# Turning a magnet, turning a ferroelectric

Put a field $H$ across the easy axis of a uniaxial magnet. Its magnetization $M$ keeps its length and turns by an angle $\theta$. Minimizing $K\sin^2\theta-\mu_0MH\sin\theta$ gives $M\sin\theta=\mu_0M^2H/2K$. Halve the anisotropy $K$ and the response doubles, but the field that completes the turn is halved.

Now take a ferroelectric whose polarization, 50 µC/cm² long at zero field, lies along axis 1 of a plane. Axis 2 is an equally easy direction. The energy contains $\frac b4P^4$, which limits the length, and $\frac g2P_1^2P_2^2$, which penalizes directions between the axes. The curves show the field along axis 2 that balances a transverse component $P_2$, from a mean-field model of a uniform, stress-free crystal with illustrative material values.

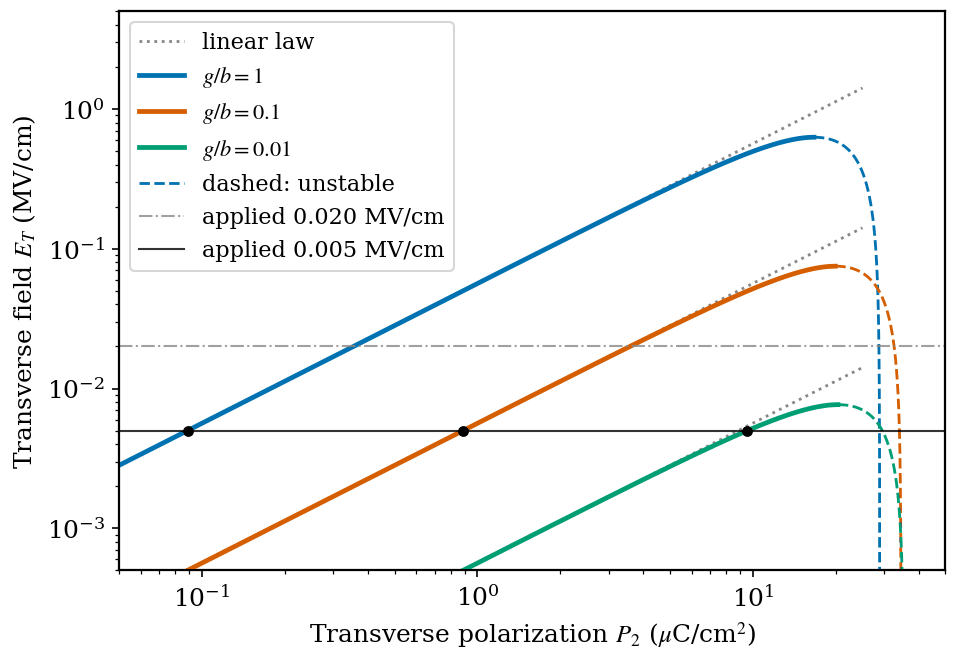

## What carries over

Follow the thin black line at 0.005 MV/cm through its three dots. Each tenfold cut in $g$ moves the dot about a decade to the right: the softer crystal responds more. The tops of the curves move down by nearly the same factor. As in the magnet, a large response is paid for with a short range of field.

## What changes

The magnet obeys its linear law all the way to 90°. Here the solid curves bend below the dotted lines and end. For the orange curve this happens near $P_2=20$ µC/cm². With the length still close to 50, the angle is $\arcsin(20/50)\approx24°$. Any stronger field swings the polarization over to axis 2.

The second easy axis is responsible. Halfway between the axes, at 45°, neither one wins and the balancing field must be zero. At fixed length that means $P_2=50/\sqrt2\approx35$ µC/cm², which is where the orange and teal dashed curves plunge.

The blue one plunges earlier. Read off its $P_2$ there and multiply by $\sqrt2$, since $P_1=P_2$ at halfway: the polarization has become clearly shorter than 50. With strong anisotropy it crosses the barrier partly by shrinking, an option the fixed-length magnet lacks.

## A new case: $g/b=0.03$

Can this crystal hold its polarization near axis 1 in 0.020 MV/cm, the dash-dotted line? For small $g/b$ the curves have almost the same shape, with heights proportional to $g$, so the teal curve can be raised by a factor of three. Read its maximum and triple it: the result clears 0.020, but narrowly.

For the response, go the other way. Look up $0.020/3\approx0.0067$ MV/cm on the solid teal curve, and you find $P_2\approx14$ µC/cm². The dotted line would give only about 12.

That narrow margin deserves caution. The solid branch is stable against small uniform changes, but the state along axis 2 already has lower energy, and a real sample can reach it sooner by nucleating domains.